\section*{Minimum-bias designs for a planar fit over a circular wafer}

\subsection*{Question}

A response $\eta(\mathbf x)$ is measured at $N$ sites and fitted by least squares with the terms $\mathbf f_1(\mathbf x)$, while the true response also contains the terms $\mathbf f_2(\mathbf x)$.

\begin{enumerate}
\item[(a)] Find the mean of the fitted coefficients and the bias of the fitted response.
\item[(b)] Find the squared bias averaged over the region of interest, and its lower bound over designs.
\item[(c)] Derive the condition under which a design attains this bound for every coefficient vector of the omitted terms. Show that matching moments is sufficient, and that it is not necessary in general.
\item[(d)] Evaluate the condition for a plane fitted to a quadratic surface on a disk, and find a nine-site design that satisfies it.
\item[(e)] Apply the design to a bowl-shaped removal rate on a circular wafer.
\end{enumerate}

\subsection*{Premises and conventions}

Vectors are columns and a prime denotes the transpose. The true response is
\begin{equation}
\eta(\mathbf x)=\mathbf f_1'(\mathbf x)\boldsymbol\beta_1+\mathbf f_2'(\mathbf x)\boldsymbol\beta_2 .
\end{equation}
The readings are $y_i=\eta(\mathbf x_i)+\varepsilon_i$ at fixed sites $\mathbf x_1,\dots,\mathbf x_N$, with errors of mean zero. The matrices $X_1$ and $X_2$ have the rows $\mathbf f_1'(\mathbf x_i)$ and $\mathbf f_2'(\mathbf x_i)$, and $X_1$ has full column rank. The fit is unweighted and contains $\mathbf f_1$ alone.

Angle brackets denote the uniform average over the region $\mathcal R$, which has finite area $|\mathcal R|$:
\begin{equation}
\langle g\rangle=\frac{1}{|\mathcal R|}\int_{\mathcal R} g(\mathbf x)\,d\mathbf x .
\end{equation}
The design moments and region moments are
\begin{equation}
M_{11}=\frac{X_1'X_1}{N},\quad M_{12}=\frac{X_1'X_2}{N},\qquad
W_{jk}=\langle \mathbf f_j\mathbf f_k'\rangle\quad (j,k=1,2).
\end{equation}
All entries of $W_{jk}$ are finite. No nonzero combination $\mathbf a'\mathbf f_1$ vanishes almost everywhere on $\mathcal R$. Since $\mathbf a'W_{11}\mathbf a=\langle(\mathbf a'\mathbf f_1)^2\rangle$, this premise makes $W_{11}$ positive definite and hence invertible.

\subsection*{Solution (a): bias of the fit}

Full column rank makes $X_1'X_1$ invertible, so the least-squares coefficients are $\mathbf b_1=(X_1'X_1)^{-1}X_1'\mathbf y$. The errors have mean zero, so $E\,\mathbf y=X_1\boldsymbol\beta_1+X_2\boldsymbol\beta_2$. Therefore
\begin{equation}
E\,\mathbf b_1=\boldsymbol\beta_1+A\boldsymbol\beta_2,\qquad
A=(X_1'X_1)^{-1}X_1'X_2=M_{11}^{-1}M_{12},
\end{equation}
where the two factors of $N$ cancel. The matrix $A$ transfers the omitted terms into the fitted coefficients. With $\hat y(\mathbf x)=\mathbf f_1'(\mathbf x)\mathbf b_1$, subtraction of the true response gives
\begin{equation}
E\,\hat y(\mathbf x)-\eta(\mathbf x)
=\bigl[\mathbf f_1'(\mathbf x)A-\mathbf f_2'(\mathbf x)\bigr]\boldsymbol\beta_2 .
\end{equation}
The coefficients $\boldsymbol\beta_1$ have dropped out.

\subsection*{Solution (b): averaged squared bias}

Let $B=\langle(E\hat y-\eta)^2\rangle$. Squaring the bias and averaging each product gives
\begin{equation}
B=\boldsymbol\beta_2'\bigl[A'W_{11}A-A'W_{12}-W_{21}A+W_{22}\bigr]\boldsymbol\beta_2 .
\end{equation}
To complete the square, define
\begin{equation}
T=W_{11}^{-1}W_{12},\qquad D=A-T .
\end{equation}
Because $W_{11}$ is symmetric and $W_{21}=W_{12}'$, we have $W_{11}T=W_{12}$ and $T'W_{11}=W_{21}$. Hence
\begin{equation}
D'W_{11}D=A'W_{11}A-A'W_{12}-W_{21}A+W_{21}W_{11}^{-1}W_{12}.
\end{equation}
Solving for the first three terms on the right and inserting them into $B$ yields
\begin{equation}
B=\boldsymbol\beta_2'D'W_{11}D\boldsymbol\beta_2+\boldsymbol\beta_2'\Gamma\boldsymbol\beta_2,
\qquad
\Gamma=W_{22}-W_{21}W_{11}^{-1}W_{12}.
\end{equation}
The matrix $\Gamma$ contains region moments and no design moments. The first term is nonnegative because $W_{11}$ is positive definite. Every design with full-rank $X_1$ therefore obeys
\begin{equation}
B\ge \boldsymbol\beta_2'\Gamma\boldsymbol\beta_2 .
\end{equation}

\subsection*{Solution (c): the moment condition}

For a given $\boldsymbol\beta_2$, equality holds if and only if $D\boldsymbol\beta_2=\mathbf 0$, again because $W_{11}$ is positive definite. If $D=0$, equality holds for every $\boldsymbol\beta_2$. Conversely, if $D$ has a nonzero column, let $\boldsymbol\beta_2$ be the unit vector that selects this column. Then $D\boldsymbol\beta_2\ne\mathbf 0$ and the bound is missed. The bound is thus attained for every $\boldsymbol\beta_2$ if and only if
\begin{equation}
\boxed{\,M_{11}^{-1}M_{12}=W_{11}^{-1}W_{12}\,}.
\end{equation}
A design that satisfies this condition minimises $B$ for every $\boldsymbol\beta_2$ simultaneously.

\paragraph{Sufficiency of matching.} If $M_{11}=W_{11}$ and $M_{12}=W_{12}$, substitution satisfies the boxed condition at once.

\paragraph{Matching is not necessary in general.} Take the unit disk with coordinates $u,v$, the fitted terms $\mathbf f_1=(1,u,v)'$ and the single omitted term $f_2=u^2+v^2$. By symmetry, the averages of $u$, $v$, $uv$, $u(u^2+v^2)$ and $v(u^2+v^2)$ vanish. In polar coordinates,
\begin{equation}
\langle u^2+v^2\rangle=\frac1\pi\int_0^{2\pi}\!\!\int_0^1 r^2\,r\,dr\,d\theta=\frac12 ,
\end{equation}
so that $T=(1/2,0,0)'$. Now place three sites at $(1/\sqrt2,0)$, $(0,1/\sqrt2)$ and $(-1/\sqrt2,0)$. They are not collinear, so $X_1$ has full rank. At each site $f_2=1/2$, which makes $X_2$ equal to one half of the first column of $X_1$. Hence $A=(1/2,0,0)'=T$, and the condition holds. Yet the design average of $v$ is $1/(3\sqrt2)$, whereas its region average is zero. The moments do not all match.

\subsection*{Solution (d): plane fitted to a quadratic surface}

Let the wafer have radius $R$, and use the scaled coordinates $u=x/R$ and $v=y/R$, measured from its centre. The region is the unit disk, and
\begin{equation}
\mathbf f_1=(1,u,v)',\qquad \mathbf f_2=(u^2,uv,v^2)' .
\end{equation}

\paragraph{Region moments.} Moments with an odd power of $u$ or of $v$ vanish by reflection. The others follow from polar coordinates:
\begin{align}
\langle u^2\rangle=\langle v^2\rangle&=\frac1\pi\cdot\frac14\cdot\pi=\frac14,\\
\langle u^4\rangle=\langle v^4\rangle&=\frac1\pi\cdot\frac16\cdot\frac{3\pi}{4}=\frac18,\\
\langle u^2v^2\rangle&=\frac1\pi\cdot\frac16\cdot\frac{\pi}{4}=\frac1{24}.
\end{align}
In each product the second factor is the radial integral and the third is the angular integral. Therefore
\begin{equation}
W_{11}=\begin{pmatrix}1&0&0\\0&\frac14&0\\0&0&\frac14\end{pmatrix},\quad
W_{12}=T=\begin{pmatrix}\frac14&0&\frac14\\0&0&0\\0&0&0\end{pmatrix},\quad
W_{22}=\begin{pmatrix}\frac18&0&\frac1{24}\\0&\frac1{24}&0\\\frac1{24}&0&\frac18\end{pmatrix}.
\end{equation}
Subtracting $W_{21}W_{11}^{-1}W_{12}$, whose four corner entries are $1/16$ and whose other entries are zero, gives
\begin{equation}
\Gamma=\begin{pmatrix}\frac1{16}&0&-\frac1{48}\\0&\frac1{24}&0\\-\frac1{48}&0&\frac1{16}\end{pmatrix}.
\end{equation}

\paragraph{Conditions on the sites.} Square brackets denote averages over the $N$ sites. The boxed condition is equivalent to $M_{12}=M_{11}T$. Its three columns read
\begin{align}
[u^2]&=\tfrac14, & [u^3]&=\tfrac14[u], & [u^2v]&=\tfrac14[v],\\
[uv]&=0, & [u^2v]&=0, & [uv^2]&=0,\\
[v^2]&=\tfrac14, & [uv^2]&=\tfrac14[u], & [v^3]&=\tfrac14[v].
\end{align}
The second line combined with the first and third gives $[v]=[u]=0$, and then $[u^3]=[v^3]=0$. For this pair of models, the condition therefore requires all moments through third order to match those of the disk.

\paragraph{A nine-site design.} Put one site at the centre and eight at scaled radius $\rho>0$, at angles $\theta_k=k\pi/4$ with $k=0,\dots,7$. For $m=1,2,3$ the geometric sum is
\begin{equation}
\sum_{k=0}^{7}e^{im\theta_k}=\frac{1-e^{2\pi i m}}{1-e^{i m\pi/4}}=0,
\end{equation}
since the numerator vanishes and the denominator does not. First-order moments contain the harmonic $m=1$, and third-order moments contain $m=1$ and $m=3$, so all of them vanish. From $\cos^2\theta=(1+\cos2\theta)/2$, $\sin^2\theta=(1-\cos2\theta)/2$ and $\sin\theta\cos\theta=(\sin2\theta)/2$ follow
\begin{equation}
[u^2]=[v^2]=\frac{4\rho^2}{9},\qquad [uv]=0 .
\end{equation}
The remaining requirement $4\rho^2/9=1/4$ gives
\begin{equation}
\rho=\frac34 .
\end{equation}
This design attains the lower bound for every quadratic surface on the disk.

\subsection*{Solution (e): bowl-shaped removal rate}

Consider a model wafer of radius $R=$ 150 mm with the removal rate
\begin{equation}
\eta=b_0+g\,u+\kappa(u^2+v^2).
\end{equation}
The assumed parameters are a centre rate $b_0=$ 5 nm/s, a tilt $g=$ 0.2 nm/s and a bowl depth $\kappa=$ 0.6 nm/s. Thus $\boldsymbol\beta_2=\kappa(1,0,1)'$.

For the nine-site design with ring radius $\rho$, the moments of part (d) give $A\boldsymbol\beta_2=\kappa(8\rho^2/9,0,0)'$. The mean fitted plane and its bias are
\begin{equation}
E\hat y=b_0+\frac{8\rho^2}{9}\kappa+g\,u,\qquad
E\hat y-\eta=\kappa\left(\frac{8\rho^2}{9}-r^2\right),\quad r^2=u^2+v^2 .
\end{equation}
The fitted tilt is unbiased, while the intercept absorbs part of the bowl. On the disk $\langle r^2\rangle=1/2$ and $\langle r^4\rangle=1/3$, so $r^2$ has variance $1/3-1/4=1/12$. Hence
\begin{equation}
B=\kappa^2\left[\left(\frac{8\rho^2}{9}-\frac12\right)^2+\frac1{12}\right].
\end{equation}
The square vanishes at $\rho=3/4$, in agreement with part (d), and the remainder equals $\boldsymbol\beta_2'\Gamma\boldsymbol\beta_2=\kappa^2/12$.

The plot below shows $\sqrt B$ for the nine-site design against the scaled ring radius $\rho$, with the bowl depth held at $\kappa=$ 0.6 nm/s. The curve touches the lower bound $\kappa/\sqrt{12}$ only at $\rho=3/4$ and rises on either side.

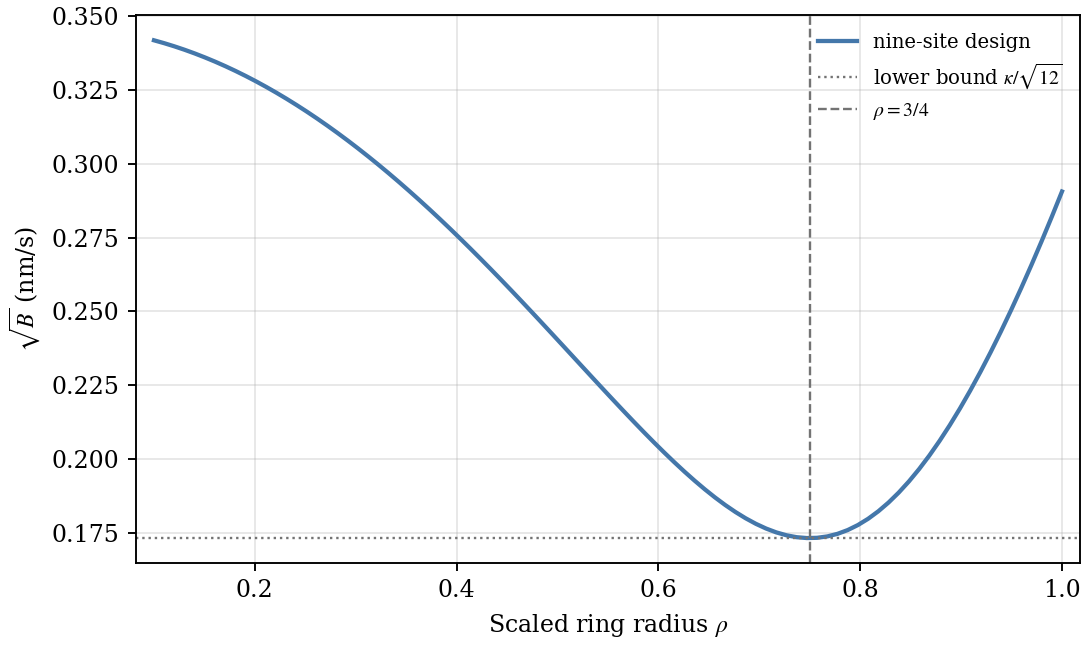

The table compares this ring with one placed at the wafer edge, $\rho=1$. The root-mean-square (rms) bias is $\sqrt B$. Except for the ring radius in mm, all entries are in nm/s.

\begin{center}
\begin{tabular}{lcc}
Quantity & $\rho=3/4$ & $\rho=1$\\
\hline
Ring radius $\rho R$ (mm) & 112.5 & 150.0\\
Mean fitted intercept & 5.300 & 5.533\\
Bias at the centre & 0.300 & 0.533\\
Bias at the edge & $-0.300$ & $-0.067$\\
Rms bias & 0.173 & 0.291
\end{tabular}
\end{center}

The minimum-bias ring therefore lies at 112.5 mm and gives an rms bias of 0.173 nm/s. Moving the eight ring sites to the edge multiplies the rms bias by 1.68.